\section*{Hazard rate of a periodically tested interlock}

I want the rate at which a hydrogen purge interlock lets at least one demand pass unprotected between two proof tests, for any ratio of demand rate to failure rate. The interlock must keep the hydrogen valve of a furnace closed until the purge is complete. I count every furnace run as one demand, and I call a demand unprotected if the interlock is in its failed state when the run starts. The quantity below therefore counts losses of protection, not ignitions.

\subsection*{Premises and conventions}

\begin{itemize}
\item Tests take place at times $0, T, 2T, \dots$. Each takes no time, finds any failure and leaves the interlock working as new.
\item The time $X$ from a test to the next dangerous failure is exponential with constant rate $L>0$, so its density is $L e^{-Lx}$.
\item Demands form a Poisson process of constant rate $D>0$, independent of the failures.
\item A failure stays hidden and unrepaired until the next test, even if demands arrive in the meantime.
\end{itemize}

Let $P$ be the probability that one test interval contains at least one unprotected demand. I define the hazard rate $H$ as the long-run number of such intervals per unit time. An interval with several unprotected demands counts once.

\subsection*{From one interval to a rate}

Let $I_k=1$ if interval $k$ contains an unprotected demand, and $I_k=0$ otherwise. Each test renews the interlock, and a Poisson process has independent increments with the same law in every interval of length $T$. The $I_k$ are therefore independent and identically distributed with mean $P$. After $n$ intervals the elapsed time is $nT$, and the strong law of large numbers gives, with probability one,
\begin{equation}
H=\lim_{n\to\infty}\frac{1}{nT}\sum_{k=1}^{n} I_k=\frac{P}{T}.
\end{equation}
What remains is to find $P$.

\subsection*{The probability for one interval}

I condition on the failure time. If $X=x<T$, the interlock is failed for the remaining time $T-x$. The number of demands in that time is Poisson with mean $D(T-x)$, so at least one arrives with probability $1-e^{-D(T-x)}$. If $X\ge T$, no demand in the interval is unprotected. Because failures and demands are independent, I may average over $x$ with the failure density:
\begin{equation}
P=\int_0^T L e^{-Lx}\left[1-e^{-D(T-x)}\right]dx .
\end{equation}
The first term integrates to $1-e^{-LT}$. In the second I take out the factor $e^{-DT}$. For $D\neq L$,
\begin{align}
\int_0^T L e^{-Lx}e^{-D(T-x)}\,dx
&=L e^{-DT}\int_0^T e^{(D-L)x}\,dx \nonumber\\
&=L e^{-DT}\,\frac{e^{(D-L)T}-1}{D-L}
=\frac{L\left(e^{-LT}-e^{-DT}\right)}{D-L}.
\end{align}
Subtracting and putting the two terms in $e^{-LT}$ over the common denominator, I get
\begin{align}
P&=1-e^{-LT}-\frac{L\left(e^{-LT}-e^{-DT}\right)}{D-L} \nonumber\\
&=1-\frac{(D-L)e^{-LT}+Le^{-LT}-Le^{-DT}}{D-L}
=1-\frac{D e^{-LT}-L e^{-DT}}{D-L}.
\end{align}
Division by $T$ gives the result:
\begin{equation}
\boxed{H=\frac{1}{T}\left[1-\frac{D e^{-LT}-L e^{-DT}}{D-L}\right]},\qquad D\neq L .
\end{equation}
For $D=L$ the second integrand is the constant $Le^{-LT}$, and its integral is $LTe^{-LT}$. Hence
\begin{equation}
H=\frac{1-(1+LT)e^{-LT}}{T},\qquad D=L .
\end{equation}

\subsection*{A second form, and bounds for small rates}

Let $Y$ be the waiting time from the failure to the next demand. Since the Poisson process has no memory and does not depend on $X$, $Y$ is exponential with rate $D$ and independent of $X$. An unprotected demand occurs in the interval when $X+Y\le T$, up to events of probability zero, so
\begin{equation}
P=\iint_{x,y\ge0,\;x+y\le T} L D\,e^{-Lx-Dy}\,dx\,dy .
\end{equation}
This form shows that $P$ is unchanged when $L$ and $D$ are exchanged. It also gives bounds. With $m=\max(L,D)$, every point of the triangle satisfies $0\le Lx+Dy\le m(x+y)\le mT$. The triangle has area $T^2/2$, so
\begin{equation}
\frac{LDT}{2}\,e^{-mT}\le H\le \frac{LDT}{2}.
\end{equation}
Thus $H/(LDT/2)\to1$ when both $LT\to0$ and $DT\to0$.

Rare demands alone do not suffice for this form. If I let $D\to0$ at fixed $L$ and $T$, then $[1-e^{-D(T-x)}]/D$ tends to $T-x$ and never exceeds it. Dominated convergence lets me take the limit under the integral, and integration by parts gives
\begin{align}
\lim_{D\to0}\frac{H}{D}
&=\frac1T\int_0^T L e^{-Lx}(T-x)\,dx \nonumber\\
&=\frac1T\left\{\Big[-(T-x)e^{-Lx}\Big]_0^T-\int_0^T e^{-Lx}\,dx\right\}
=1-\frac{1-e^{-LT}}{LT}.
\end{align}
The right side reduces to $LT/2$ at leading order when $LT$ is small as well.

\subsection*{Frequent demands}

Let $H_\infty=(1-e^{-LT})/T$. This is the rate of intervals in which the interlock fails at all. For $D>L$ the expression for $P$ gives
\begin{equation}
\frac{H_\infty-H}{H_\infty}
=\frac{L\left(e^{-LT}-e^{-DT}\right)}{(D-L)\left(1-e^{-LT}\right)}
<\frac{1}{D-L}\,\frac{L}{e^{LT}-1}
<\frac{1}{(D-L)T}.
\end{equation}
The first inequality drops the term $-e^{-DT}$, and the second uses $e^{LT}-1>LT$. So $H\to H_\infty$ when $(D-L)T\to\infty$: nearly every interval with a failure then also has an unprotected demand.

\subsection*{Counting runs instead of intervals}

For comparison I need the rate $U$ of unprotected demands themselves. Given $X=x<T$, their mean number in the interval is $D(T-x)$. The integral just done by parts then gives, for any $D$,
\begin{equation}
U=\frac{1}{T}\int_0^T L e^{-Lx}D(T-x)\,dx
=D\left[1-\frac{1-e^{-LT}}{LT}\right].
\end{equation}
An interval that counts once in $H$ contributes at least one demand to $U$, so $H\le U$. The ratio $U/H$ is the mean number of unprotected demands in an affected interval. For $LT\to0$ at fixed $DT$, $U/(LDT/2)\to1$. The product $LDT/2$ thus describes the count of runs at any demand rate, but the count of intervals only when $DT$ is small too.

\subsection*{Illustration: a purge interlock demanded at every run}

I take a model furnace with assumed values: a failure rate $L=0.04$ per year, a demand rate $D=1000$ runs per year and a test interval $T=0.5$ years. The run starts are modelled as a Poisson process, as the premises require. Then $LT=0.020$ and $DT=500$, so demands are frequent on the scale of the test interval.

The probability of an affected interval is $P=0.01976$, and the hazard rate is
\begin{equation}
H=0.03952\ \text{per year}.
\end{equation}
Its reciprocal, 25.3 years, is the mean time from one affected interval to the next. The frequent-demand limit gives $H_\infty=0.03960$ per year, which agrees with $H$ within one percent. The product $LDT/2$ is 10.0 per year. Used as a value for $H$, it would be too large by a factor of 253.

That product is close to the rate of unprotected runs, $U=9.93$ per year. An affected interval contains 251 such runs on average, because the failed interlock stays in service until the next test.

Finally I halve the test interval and keep $L$ and $D$. The rate of unprotected runs falls to 4.98 per year, while the rate of affected intervals rises slightly, to 0.03964 per year. An interlock restored earlier can fail again earlier, and nearly every failure is then counted, in its own interval. This halving of the test interval shortens the exposure after a failure, but it does not reduce the number of affected intervals per year. Sufficiently frequent testing does reduce it, because the bound $H\le LDT/2$ gives $H\to0$ when $T\to0$ at fixed $L$ and $D$.

How short must the test interval be before more frequent testing clearly lowers the rate of affected intervals? The plot shows $H$, $H_\infty$ and $U$ against $T$ on logarithmic axes, with $L=0.04$ per year and $D=1000$ runs per year held fixed. As $T$ is shortened, $U$ falls throughout, whereas $H$ stays near $H_\infty$ and drops clearly below it only when $T$ approaches the mean time $1/D$ between runs.

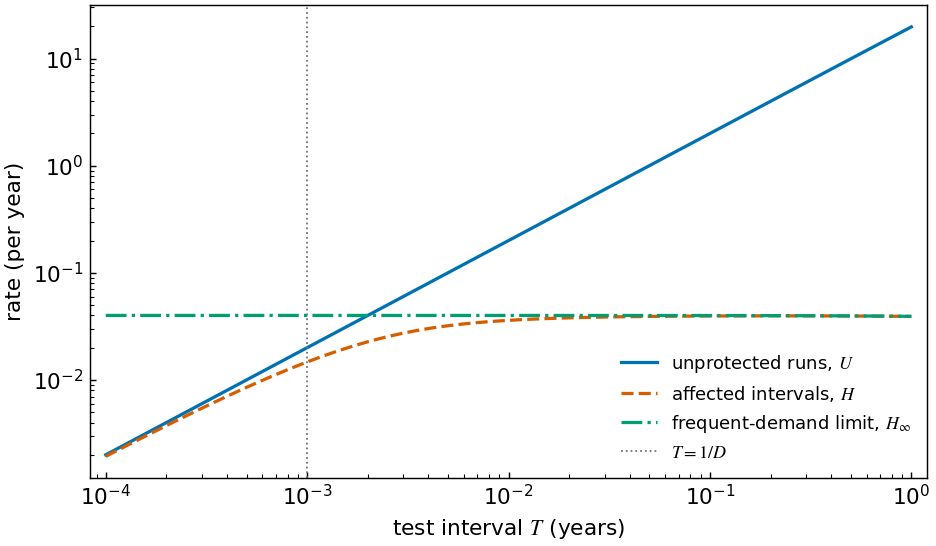

